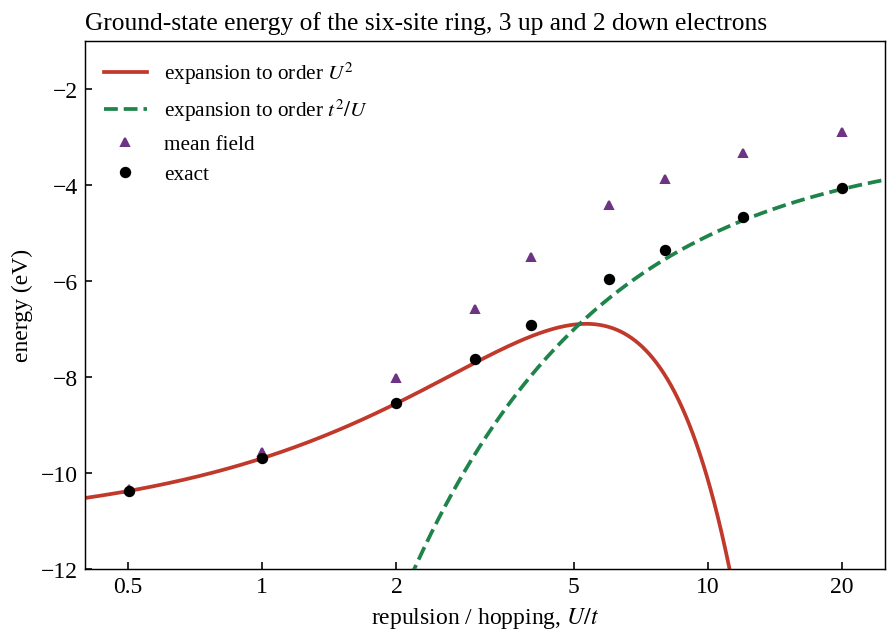

The system is a Hubbard ring of six sites with five electrons. The hopping is fixed at $t = 1.59$ eV and only the on-site repulsion $U$ varies. Exact diagonalisation gives the black points; the mean field is collinear and unrestricted. Read by eye, each energy is good to about 0.1 eV.

| $U/t$ | exact | order $U^2$ | order $t^2/U$ | mean field |
|---:|---:|---:|---:|---:|
| 1 | −9.7 | −9.7 | off scale | −9.6 |
| 4 | −6.9 | −7.2 | −8.0 | −5.5 |
| 6 | −6.0 | −7.0 | −6.4 | −4.4 |
| 8 | −5.4 | −8.0 | −5.5 | −3.9 |
| 20 | −4.1 | off scale | −4.1 | −2.9 |

For the total energy, the rows divide between the two expansions: red is closest to exact up to $U/t = 4$, green from 6 onwards. Mean field wins no row beyond the reach of the reading error. Differences down the columns give it a different standing.

Those differences have a direct meaning. At fixed $t$, $dE/dU = D$, where $D$ is the number of doubly occupied sites summed over the ring. The relation holds for the exact ground state and also for a self-consistent mean-field solution, so a rise in energy divided by the rise in $U$ is an average double occupancy.

**From 1 to 4, take the red curve.** The exact energy rises by 2.8 eV, the $U^2$ expansion by 2.5 eV and the mean field by 4.1 eV. Mean field keeps far too many double occupancies here.

**From 4 to 8, mean field becomes useful.** The exact rise is 1.5 eV and the mean-field rise 1.6 eV. Over $\Delta U = 4 \times 1.59 = 6.36$ eV, these give average $D$ of 0.24 and 0.25, equal within the reading error. The green curve gives 0.39. The red one gives −0.13, which no state can have.

**From 8 to 20, take the green curve.** It rises by 1.4 eV against the exact 1.3 eV. Mean field manages only 1.0 eV and now has too few double occupancies.

The agreement in the middle interval comes from a change of sign. The vertical gap between triangles and black points grows from 0.1 eV at $U/t = 1$ to about 1.5 eV in the middle, then shrinks to 1.2 eV at 20. Where that gap is widest, its derivative vanishes, and the two double occupancies coincide. Mean field is therefore right about $D$ just where it is most wrong about $E$. The match says little about the quality of its wavefunction: an excess of double occupancy at weaker coupling is turning into a deficit at stronger coupling.

Could the two expansions simply be joined where they cross? For the energy, that is the natural place to switch, since both lie below the exact trend there and have equal errors. But their agreement is no certificate of accuracy: read the height of the crossing and compare it with a smooth line through the black points at 4 and 6. The joined curve also gives a fair total rise from 4 to 8, 1.7 eV, but distributes it badly. At the join, red is almost flat while green is climbing steeply, so $D$ would jump from nearly zero to a value well above the exact one.

The red curve does carry its own warning. Beyond its maximum, $D$ is negative, and the expansion can be rejected without any exact result. On the figure that maximum lies slightly to the right of the crossing, so the warning arrives only after the energy has already drifted visibly from the black points.

The choice thus depends on the quantity wanted. For energies, use red on the left and green on the right. For a smooth estimate of double occupancy through the region between them, use the triangles, despite their offset of about 1.5 eV.

The calculation behind this took 17 s on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
